# The logarithmic free-molecular limit of plane Poiseuille flow

A pressure gradient along the gap between two parallel plates drives a mass flow. We derive this flow from the Bhatnagar–Gross–Krook (BGK) kinetic equation and enclose it between upper and lower bounds. The bounds show that, at a fixed gradient, the flow grows logarithmically as the pressure tends to zero and linearly as the pressure becomes large. It therefore passes through a minimum in between.

## Premises and conventions

1. **Geometry.** The plates lie at $y=0$ and $y=h$. They are at rest, unbounded in $x$ and $z$, and held at one temperature $T$. The flow is steady and independent of $z$, and no external force acts.

2. **Gas.** The gas is monatomic and ideal, with molecular mass $m$, number density $n$ and pressure $p=nk_BT$. Its velocity distribution $f$ obeys the BGK equation
$$\mathbf v\cdot\nabla f=\nu\,(f_M-f). \tag{1}$$
Here $f_M$ is the Maxwellian with the local density, mean velocity and temperature of $f$. The collision frequency $\nu$ is independent of the molecular velocity and, at given temperature, proportional to $n$.

3. **Walls.** Reflection is diffuse. Molecules leave a plate with a Maxwellian distribution at rest at temperature $T$, normalised so that no net flux crosses the plate.

4. **Weak, fully developed flow.** The pressure varies along $x$ with the dimensionless gradient
$$\xi=\frac hp\left(-\frac{dp}{dx}\right).$$
We work to first order in $\xi$ at fixed $\nu$ and $h$. The departure from local equilibrium at rest is of first order, and its variation with $x$ is of second order. Limits of low or high pressure are taken after this linearisation.

Velocities are measured in units of the most probable speed $v_0$, and the degree of rarefaction by the parameter $\delta$:
$$v_0=\sqrt{\frac{2k_BT}{m}},\qquad \delta=\frac{\nu h}{v_0}.$$
Thus $\delta$ is the ratio of the gap to the free flight length $v_0/\nu$, and the mass density is $\rho=mn=2p/v_0^2$. The mass flow per unit width in $z$ is written as
$$\dot M=G(\delta)\,\frac{h^2}{v_0}\left(-\frac{dp}{dx}\right), \tag{2}$$
which defines the reduced flow rate $G$.

## The linearised kinetic equation

Put $f=f_0(1+\phi)$, where
$$f_0=\frac{n(x)}{\pi^{3/2}v_0^3}\,e^{-v^2/v_0^2}$$
is the Maxwellian at rest at the wall temperature. Because $T$ is constant, $\partial f_0/\partial x=-f_0\,\xi/h$. To first order the left side of (1) is then $f_0\,(v_y\,\partial\phi/\partial y-v_x\xi/h)$.

The collision term and the wall condition are invariant under the reflection $v_x\to-v_x$, so the parts of $\phi$ that are even and odd in $v_x$ obey separate linear problems. The driving term $v_x\xi/h$ is odd, and the even part carries no mass along $x$. From now on $\phi$ denotes the odd part. If $u(y)$ is the mean velocity along $x$, the odd part of the linearised $f_M$ is $2f_0v_xu/v_0^2$, and (1) becomes
$$v_y\frac{\partial\phi}{\partial y}-\frac{v_x\xi}{h}=\nu\left(\frac{2v_xu}{v_0^2}-\phi\right),\qquad u=\frac1n\int v_xf_0\,\phi\,d^3v. \tag{3}$$
The distribution emitted by a wall is even in $v_x$. Hence $\phi=0$ for molecules leaving either plate.

Equation (3) also fixes the viscosity $\mu$ of the model. In an unbounded gas with $\xi=0$ and uniform shear $u=ay$, it is solved by $\phi=(2av_x/v_0^2)(y-v_y/\nu)$. Each velocity component has mean square $v_0^2/2$ in $f_0$, so the flux of $x$ momentum along $y$ is
$$m\int v_xv_yf_0\,\phi\,d^3v=-\frac{2a\rho}{\nu v_0^2}\left(\frac{v_0^2}{2}\right)^2=-\frac{p}{\nu}\,a.$$
Newton's law of viscosity equates this flux to $-\mu a$. Therefore
$$\mu=\frac p\nu,\qquad \delta=\frac{ph}{\mu v_0}. \tag{4}$$
By premise 2, $\mu$ is independent of pressure, and $\delta$ is proportional to $p$ at fixed $T$ and $h$.

Returning to the channel, we see that both source terms in (3) are proportional to $v_x$ and independent of $v_z$. Since the wall values vanish, $\phi$ shares these properties. We write
$$Y=\frac yh,\qquad c=\frac{v_y}{v_0},\qquad \phi=2\xi\,\frac{v_x}{v_0}\,\psi(Y,c),\qquad u=\xi v_0\,U(Y),$$
and denote the average over $c$ by
$$\langle g\rangle=\frac1{\sqrt\pi}\int_{-\infty}^{\infty}g(c)\,e^{-c^2}dc,$$
so that $\langle1\rangle=1$, $\langle c\rangle=0$ and $\langle c^2\rangle=1/2$. After the Gaussian integrals over $v_x$ and $v_z$, (3) reduces to
$$c\,\frac{\partial\psi}{\partial Y}+\delta\,\psi=\delta\,U+\frac12,\qquad U=\langle\psi\rangle, \tag{5}$$
with $\psi(0,c)=0$ for $c>0$ and $\psi(1,c)=0$ for $c<0$.

The mass flow is $\dot M=\rho\int_0^hu\,dy=\rho\,\xi v_0h\int_0^1U\,dY$. Inserting $\rho=2p/v_0^2$ and the definition of $\xi$, and comparing with (2), we find
$$G=2\int_0^1U\,dY. \tag{6}$$

## An integral equation for the velocity profile

Write the right side of (5) as $W/2$, with $W=1+2\delta U$. Integration from the emitting wall, with the integrating factor $e^{\delta Y/c}$, gives
$$\psi=\begin{cases}\dfrac1{2c}\displaystyle\int_0^Ye^{-\delta(Y-Y')/c}\,W(Y')\,dY', & c>0,\\ \dfrac1{2|c|}\displaystyle\int_Y^1e^{-\delta(Y'-Y)/|c|}\,W(Y')\,dY', & c<0.\end{cases} \tag{7}$$
The average over $c$ brings in the Abramowitz functions
$$J_k(s)=\int_0^\infty c^k\,e^{-c^2-s/c}\,dc.$$
For $s>0$ they are positive, decreasing and convex, and differentiation under the integral gives $J_k'=-J_{k-1}$. At the origin $J_0(0)=\sqrt\pi/2$ and $J_1(0)=1/2$. Define the operator $K$ by
$$(Kw)(Y)=\frac1{\sqrt\pi}\int_0^1J_{-1}\big(\delta|Y-Y'|\big)\,w(Y')\,dY'.$$
Its kernel is positive and symmetric. Averaging (7) yields $2U=KW$, and substitution into the definition of $W$ yields a closed equation:
$$2U=KW,\qquad (1-\delta K)\,W=1. \tag{8}$$

To solve it, we first apply $\delta K$ to the constant function. Splitting the integral at $Y'=Y$ and using $J_0'=-J_{-1}$, we obtain
$$\delta\,(K1)(Y)=1-\frac{J_0(\delta Y)+J_0\big(\delta(1-Y)\big)}{\sqrt\pi}.$$
Because $J_0$ is convex, this expression is largest at $Y=1/2$, where it equals
$$\kappa=1-\frac2{\sqrt\pi}\,J_0\!\left(\frac\delta2\right). \tag{9}$$
For every $\delta>0$ we have $0<\kappa<1$. Since the kernel is positive, $\kappa$ is the norm of $\delta K$ on bounded functions with the supremum norm. By the contraction mapping theorem, (8) has a unique bounded solution, the Neumann series
$$W=\sum_{j=0}^\infty(\delta K)^j\,1,\qquad 1\le W\le\frac1{1-\kappa}. \tag{10}$$
By (7), $\psi$ is then bounded and non-negative. The problem is invariant under reflection in the midplane, so uniqueness implies $\psi(1-Y,-c)=\psi(Y,c)$.

## Bounds on the flow rate

Let $(v,w)=\int_0^1vw\,dY$. Equations (6) and (8) give $G=(1,KW)$. The first term of the series (10) contributes
$$G_0=(1,K1)=\frac2{\sqrt\pi}\int_0^1(1-\eta)\,J_{-1}(\delta\eta)\,d\eta, \tag{11}$$
where we used the fact that the separation $\eta=|Y-Y'|$ has the density $2(1-\eta)$ on the unit square. Since $J_{-1}$ decreases, $G_0$ is a decreasing function of $\delta$. Doing the $\eta$ integral before the $c$ integral gives
$$G_0=\frac2{\sqrt\pi\,\delta}\int_0^\infty e^{-c^2}\left[1-\frac c\delta\left(1-e^{-\delta/c}\right)\right]dc=\frac1\delta-\frac{1-2J_1(\delta)}{\sqrt\pi\,\delta^2}. \tag{12}$$

The inequalities in (10) and the positivity of the kernel give at once $G_0\le G\le G_0/(1-\kappa)$.

The lower bound can be raised. From $2w(Y)w(Y')\le w(Y)^2+w(Y')^2$ and the symmetry of the kernel it follows that $(w,\delta Kw)\le\kappa\,(w,w)$. The form $B(v,w)=(v,(1-\delta K)w)$ is therefore symmetric and positive definite. Using (6), (8) and (11), we have
$$B(1,W)=1,\qquad B(W,W)=1+\delta G,\qquad B(1,1)=1-\delta G_0.$$
The Cauchy–Schwarz inequality for $B$ reads $1\le(1+\delta G)(1-\delta G_0)$. Solving it for $G$ and adding the upper bound gives
$$G_-\le G\le G_+,\qquad G_-=\frac{G_0}{1-\delta G_0},\qquad G_+=\frac{G_0}{1-\kappa}. \tag{13}$$
These bounds hold for every $\delta>0$.

## The free-molecular limit

For small $\delta$ the kernel is needed at small argument. In the integrand of $J_{-1}$ use the identity
$$e^{-c^2}e^{-s/c}=\left(e^{-c^2}+e^{-s/c}-1\right)+\left(1-e^{-c^2}\right)\left(1-e^{-s/c}\right).$$
The last product contributes the remainder
$$r(s)=\int_0^\infty\left(1-e^{-c^2}\right)\left(1-e^{-s/c}\right)\frac{dc}{c}.$$
It is positive. The inequality $1-e^{-s/c}<s/c$, followed by an integration by parts, bounds it from above:
$$r(s)<s\int_0^\infty\frac{1-e^{-c^2}}{c^2}\,dc=\sqrt\pi\,s.$$

The other contribution is split at $c=1$ and regrouped:
$$J_{-1}(s)-r(s)=\left[\int_1^\infty e^{-c^2}\frac{dc}c-\int_0^1\left(1-e^{-c^2}\right)\frac{dc}c\right]+\left[\int_0^1e^{-s/c}\frac{dc}c-\int_1^\infty\left(1-e^{-s/c}\right)\frac{dc}c\right].$$
Both brackets follow from the standard formula for the exponential integral,
$$\int_b^\infty e^{-t}\,\frac{dt}t-\int_0^b\left(1-e^{-t}\right)\frac{dt}t=-\gamma-\ln b\qquad(b>0),$$
in which $\gamma$ is Euler's constant. The substitution $t=c^2$ turns the first bracket into one half of this expression at $b=1$, that is, $-\gamma/2$. The substitution $t=s/c$ turns the second into the same expression at $b=s$. Hence
$$J_{-1}(s)=\ln\frac1s-\frac{3\gamma}2+r(s),\qquad 0<r(s)<\sqrt\pi\,s. \tag{14}$$

Insert (14) into (11). The integrals required are
$$\int_0^12(1-\eta)\,d\eta=1,\qquad\int_0^12(1-\eta)\ln\eta\,d\eta=-\frac32,\qquad\int_0^12(1-\eta)\,\eta\,d\eta=\frac13,$$
and they give
$$G_{\log}<G_0<G_{\log}+\frac\delta3,\qquad G_{\log}=\frac1{\sqrt\pi}\left[\ln\frac1\delta+\frac32(1-\gamma)\right]. \tag{15}$$

It remains to control the higher terms of the Neumann series. Writing (9) as $\kappa=(2\delta/\sqrt\pi)\int_0^{1/2}J_{-1}(\delta\eta)\,d\eta$ and using (14) again, we find
$$\kappa<\frac\delta{\sqrt\pi}\left[\ln\frac2\delta+1-\frac{3\gamma}2\right]+\frac{\delta^2}4.$$
Thus $\kappa$ is of order $\delta\ln(1/\delta)$ and tends to zero. By (13), $0\le G-G_0\le G_0\kappa/(1-\kappa)$, which is of order $\delta\ln^2\delta$. Together with (15) this proves
$$\boxed{\,G=\frac1{\sqrt\pi}\left[\ln\frac1\delta+\frac32(1-\gamma)\right]+O(\delta\ln^2\delta)\qquad(\delta\to0).\,} \tag{16}$$
In particular $G\sim\pi^{-1/2}\ln(1/\delta)$. The ratio of the constant term to the logarithm decreases as $1/\ln(1/\delta)$.

Equation (12) identifies the molecules responsible for the logarithm. For $c\gg\delta$ its square bracket tends to $\delta/(2c)$, and the contribution to $G_0$ becomes $e^{-c^2}dc/(\sqrt\pi\,c)$. The factor $1/c$ is proportional to the time $h/(v_0c)$ needed to cross the gap. Molecules that fly nearly parallel to the plates thus contribute equally in each logarithmic interval of $c$.

For $c\ll\delta$ the crossing time exceeds the collision time $1/\nu$. The square bracket then tends to 1, and the integrand stays finite. The range $\delta<c<1$ between this cutoff and the Gaussian cutoff supplies the term $\pi^{-1/2}\ln(1/\delta)$. If $\delta$ is set to zero in (5), the solution for $c>0$ is $\psi=Y/(2c)$, and its average diverges at $c=0$. The linearised flow between unbounded plates therefore has no finite collisionless value.

## The continuum limit

The behaviour at large $\delta$ follows from the moments $M_k(Y)=\langle c^k\psi\rangle$. Multiplying (5) by $1$, $c$ and $c^2$ and averaging gives
$$M_1'=\frac12,\qquad M_2'+\delta M_1=0,\qquad M_3'+\delta M_2=\frac\delta2\,U+\frac14,$$
where the primes denote derivatives with respect to $Y$. By the midplane symmetry, odd moments change sign under $Y\to1-Y$. The first two equations then integrate to
$$M_1=\frac{2Y-1}4,\qquad M_2=M_2(0)+\frac\delta4\,Y(1-Y).$$
Integrating the third across the gap, with $M_3(1)=-M_3(0)$ and (6), gives
$$-2M_3(0)+\delta M_2(0)+\frac{\delta^2}{24}=\frac{\delta G}4+\frac14.$$
The excess $E=G-\delta/6$ is thus determined by wall values:
$$E=4M_2(0)-\frac8\delta\,M_3(0)-\frac1\delta. \tag{17}$$

To bound these values, multiply (5) by $\psi$, average, and integrate across the gap. Let $N=\langle|c|\,\psi(0,c)^2\rangle$. The wall conditions and the symmetry make $\langle c\psi^2\rangle$ equal to $-N$ at $Y=0$ and to $+N$ at $Y=1$. Since $\langle\psi^2\rangle-U^2=\langle(\psi-U)^2\rangle$, the result is
$$N+\delta\int_0^1\big\langle(\psi-U)^2\big\rangle\,dY=\frac G4. \tag{18}$$
Now $M_1=\langle c\,(\psi-U)\rangle$, so the Cauchy–Schwarz inequality gives $\langle(\psi-U)^2\rangle\ge2M_1^2$. The integral of $2M_1^2$ across the gap is $1/24$, and (18) implies
$$0\le4N\le E. \tag{19}$$

At $Y=0$ the function $\psi$ vanishes for $c>0$, so the wall moments are integrals over a half line. Applying the Cauchy–Schwarz inequality there, with $\int_0^\infty c^3e^{-c^2}dc=1/2$ and $\int_0^\infty c^5e^{-c^2}dc=1$, we obtain
$$M_2(0)^2\le\frac N{2\sqrt\pi},\qquad M_3(0)^2\le\frac N{\sqrt\pi}.$$
Insert these estimates into (17), drop the negative term $-1/\delta$, and use $N\le E/4$:
$$E\le\frac{\sqrt E}{\pi^{1/4}}\left(\sqrt2+\frac4\delta\right).$$
Solving for $E$ and combining the result with (19) gives, for every $\delta>0$,
$$\frac\delta6\le G\le\frac\delta6+\frac2{\sqrt\pi}\left(1+\frac{2\sqrt2}\delta\right)^2. \tag{20}$$
The excess over $\delta/6$ remains bounded as $\delta\to\infty$, so $G\sim\delta/6$. With (2) and (4), this leading term is
$$\dot M=\frac{\rho h^3}{12\mu}\left(-\frac{dp}{dx}\right),$$
which is Poiseuille's law for a viscous fluid without slip at the walls.

## The Knudsen minimum

Each term of the series $G=\sum_j\delta^j(1,K^{j+1}1)$ is continuous in $\delta$ by dominated convergence, and the term of index $j$ is at most $\kappa^jG_0$. On a closed interval $0<\delta_1\le\delta\le\delta_2$ we have $\kappa\le\kappa(\delta_2)<1$ and $G_0\le G_0(\delta_1)$. The series converges uniformly there, so $G$ is continuous for all $\delta>0$.

By (16), $G\to\infty$ as $\delta\to0$. By (20), $G\to\infty$ as $\delta\to\infty$. A continuous function with these two limits attains its least value at a finite, positive $\delta$.

At fixed $T$, $h$ and $dp/dx$, the factor multiplying $G$ in (2) is constant, while $\delta$ is proportional to $p$. Under premises 1 to 4, the mass flow driven by a given pressure gradient therefore has a minimum as a function of the pressure. This is the **Knudsen minimum**.

## Numerical illustration: argon process gas in a shield gap

Consider argon process gas at a pressure of 5 Pa and a temperature of 300 K in a shield gap of 0.1 mm, with a pressure gradient of magnitude 10 Pa/m. We model the gap by unbounded diffuse plates, and the gas by a BGK gas of molecular mass 40 amu with an assumed viscosity of 2 × 10⁻⁵ Pa s. The results below are those of this model.

The most probable speed is 353 m/s and the free flight length $v_0/\nu=\mu v_0/p$ is 1.41 mm. Equation (4) gives $\delta$ = 0.0708. The expansion parameter is $\xi$ = 2.00 × 10⁻⁴, and over one free flight length the pressure changes by the fraction $\xi/\delta$ = 0.00283. Quadrature of $J_0$ and $J_1$ in (9) and (12) gives $\kappa$ = 0.140 and the following values.

| Quantity | Equation | Value |
|---|---|---|
| Leading logarithm $\pi^{-1/2}\ln(1/\delta)$ | (16) | 1.49 |
| Logarithm with constant, $G_{\log}$ | (15) | 1.85 |
| First term of the series, $G_0$ | (12) | 1.87 |
| Lower bound $G_-$ | (13) | 2.16 |
| Upper bound $G_+$ | (13) | 2.18 |
| Poiseuille term $\delta/6$ | (20) | 0.0118 |

The two bounds differ by 0.85 percent. By (2), the mass flow per unit width lies between 6.12 × 10⁻¹⁰ and 6.17 × 10⁻¹⁰ kg/(m s). The lower bound is 183 times the flow given by Poiseuille's law. The leading logarithm supplies 69 percent of $G_-$, and including the constant raises this share to 86 percent.

The bounds also place this operating point relative to the Knudsen minimum. The value $\delta=1$ corresponds to a pressure of 70.6 Pa, and there (13) gives $G\le G_+(1)$ = 1.78. Since $G\ge G_0$ and $G_0$ decreases with $\delta$, at every pressure up to 5 Pa we have $G\ge$ 1.87, which exceeds $G_+(1)$. By (20), $G$ also exceeds $G_+(1)$ whenever $\delta>6G_+(1)$, that is, above 756 Pa. The least flow therefore occurs at a pressure between 5 Pa and 756 Pa, and the shield gap operates on the low-pressure side of the Knudsen minimum. Raising the pressure from 5 Pa to 70.6 Pa at the same gradient lowers the mass flow of the model by at least 17 percent.

The bounds on $G$ close in on $G_{\log}$ at small $\delta$, and the lower bound rises above the level $G_+(1)$ at both ends of the plot, so the Knudsen minimum lies between its two crossings of that level. Each plotted bound is the tighter of (13) and (20), with a corner where (20) takes over; beyond its corner the lower bound is the Poiseuille term $\delta/6$. The shield gap, at $\delta$ = 0.0708, lies to the left of both crossings, where the two bounds nearly coincide.

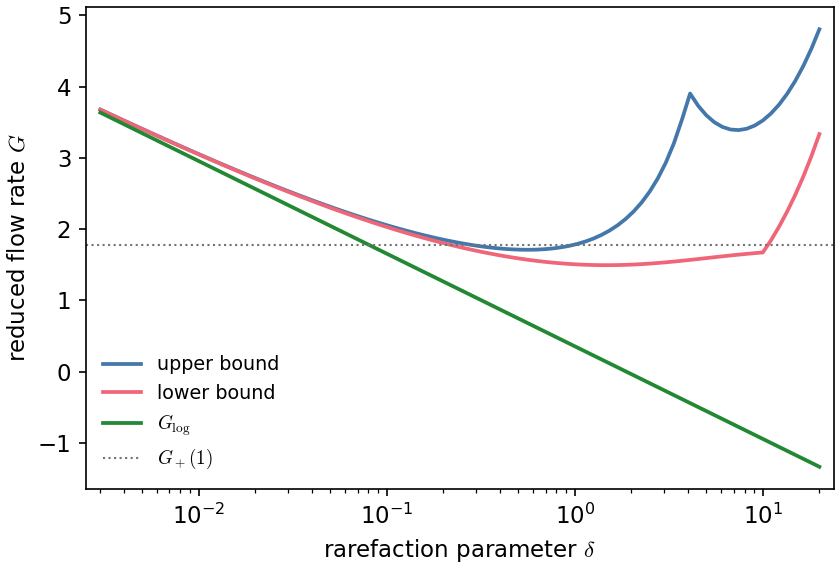

